Worked problem: loss of relief in a soft stamp

Problem

A polyurethane elastomer stamp is cured against a rigid master that carries a sinusoidal grating of pitch λ = 1 μm and amplitude A₀ = 20 nm (half the peak-to-valley height). Model the stamp as a homogeneous, isotropic, linearly elastic half space with no body forces, whose bulk is free of stress while it lies in the master. After release its free surface carries an isotropic surface stress γ that is independent of strain. The assumed parameters are Young's modulus E = 2 MPa, Poisson's ratio ν = 0.5 and γ = 0.04 N/m; all numerical results belong to this model.

(a) Derive the equilibrium amplitude A after release, to first order in the slope kA₀, where k = 2π/λ.

(b) Evaluate A, the pressure exerted by the surface and the largest principal strain.

(c) Find the pitch at which a shallow relief loses half its amplitude.

(d) At the original pitch, find the modulus that limits the loss to 5 %, and the master amplitude that gives the original material a relief of amplitude 20 nm.

Solution

(a) Let x run across the grooves and z point out of the stamp, which fills z < 0 apart from the relief. Tensile stress is positive. Nothing varies along the grooves, and we take plane strain. The surface has height h₀ = A₀ cos kx in the master. The linearised problem is invariant under translation along x, so the released surface has the same wavenumber: h = A cos kx.

A uniform surface stress exerts no tangential traction on the bulk, and a normal traction equal to γ times the curvature (the Young–Laplace law). To first order in the slope the curvature is d²h/dx², and the boundary conditions can be applied at z = 0:

σ_zz = γ d²h/dx² = −p₀ cos kx,  σ_xz = 0,  with p₀ = γk²A.  (1)

The surface presses on the crests and pulls on the troughs. The pressure contains the final amplitude A, because equilibrium holds in the released shape.

Introduce an Airy stress function φ, with σ_xx = ∂²φ/∂z², σ_zz = ∂²φ/∂x² and σ_xz = −∂²φ/∂x∂z. These stresses satisfy equilibrium, and compatibility of the strains requires ∇⁴φ = 0. The solution proportional to cos kx that decays as z → −∞ is φ = (a + bz) exp(kz) cos kx. The normal condition in (1) gives a = p₀/k², and the shear condition gives b = −ka. Hence

σ_xx = −p₀(1 + kz) exp(kz) cos kx,
σ_zz = −p₀(1 − kz) exp(kz) cos kx,
σ_xz = −p₀kz exp(kz) sin kx.  (2)

Hooke's law in plane strain gives

ε_zz = [(1 + ν)/E][(1 − ν)σ_zz − νσ_xx] = −[(1 + ν)p₀/E](1 − 2ν − kz) exp(kz) cos kx.

The displacement vanishes at great depth, so its value at the surface is the integral of ε_zz from z = −∞ to 0. The integral of (1 − 2ν − kz) exp(kz) is 2(1 − ν)/k, and therefore

u_z(x, 0) = −[2p₀/(E′k)] cos kx,  with E′ = E/(1 − ν²).  (3)

The horizontal displacement shifts a profile of first-order slope by a first-order distance, and so enters the height at second order. Thus h = h₀ + u_z, and (1) and (3) give A = A₀ − 2γkA/E′. Solving for A,

A = A₀/(1 + 2γk/E′) = A₀/(1 + kℓ),  with ℓ = 2γ/E′.  (4)

The fraction of the relief lost, kℓ/(1 + kℓ), is independent of A₀ and is set by the ratio of the elastocapillary length ℓ to the pitch. Equation (4) holds for a linearly elastic half space in equilibrium, with constant γ and kA₀ ≪ 1.

(b) The data give

k = 2π/(1 μm) = 6.28 × 10⁶ m⁻¹,
E′ = 2 MPa/(1 − 0.5²) = 2.67 MPa,
ℓ = 2 × (0.04 N/m)/(2.67 × 10⁶ N/m²) = 30 nm.

The initial slope is kA₀ = 0.126, and kℓ = 0.188. Then

A = 20 nm/1.188 = 16.8 nm.

Each crest sinks by A₀ − A = 3.17 nm and each trough rises by the same distance, a loss of 15.9 % of the relief. The pressure amplitude is

p₀ = (0.04 N/m) × (6.28 × 10⁶ m⁻¹)² × (1.68 × 10⁻⁸ m) = 26.6 kPa.

For ν = 1/2, equations (2) and Hooke's law give

ε_zz = −ε_xx = (3p₀/2E) kz exp(kz) cos kx,
ε_xz = −(3p₀/2E) kz exp(kz) sin kx.

The principal strains in the plane are ±√(ε_zz² + ε_xz²) = ±(3p₀/2E) k|z| exp(kz), independent of x. Their magnitude peaks at the depth 1/k = 159 nm, where it is

ε_max = (3p₀/2E) exp(−1) = k(A₀ − A) exp(−1) = 0.733 %.

(c) By (4), A = A₀/2 when kℓ = 1, that is, at the pitch

λ_half = 2πℓ = 4πγ/E′ = 188 nm.

A master of this pitch with the same slope as in (b) has an amplitude of 3.77 nm. Shallow gratings of finer pitch lose more than half their relief.

(d) The fractional loss is at most f when kℓ ≤ f/(1 − f), or

E ≥ 2γk(1 − ν²)(1 − f)/f.

With 2γk = 0.503 MPa and f = 5 %, the modulus must be at least 7.16 MPa, which is 3.58 times the assumed value.

Compared with the assumed material (E = 2 MPa), a stamp with E = 7.16 MPa loses less of its relief at every pitch, as the plot of the loss kℓ/(1 + kℓ) shows for shallow gratings (kA₀ ≪ 1) with γ = 0.04 N/m and ν = 0.5. Because the loss depends only on ℓ/λ, stiffening shifts the curve to pitches finer by a factor of 3.58 without changing its shape on the logarithmic axis. At the original pitch the loss falls from 15.9 % to 5 %, but the stiffer stamp still loses half its relief at a pitch of 52.6 nm.

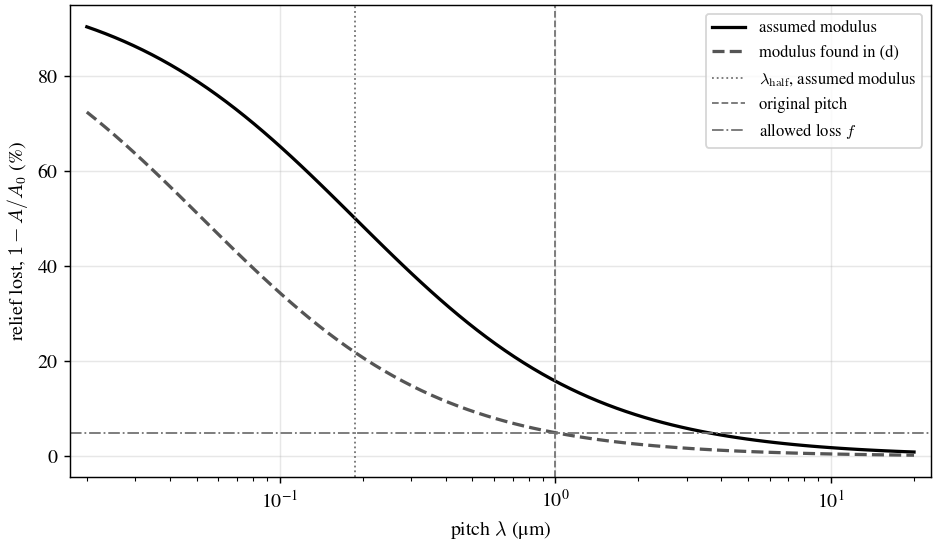

Alternatively, since (4) is linear in A₀, the loss can be compensated in the master. A released amplitude of 20 nm in the original material requires

A₀ = (1 + kℓ)A = 1.188 × 20 nm = 23.8 nm.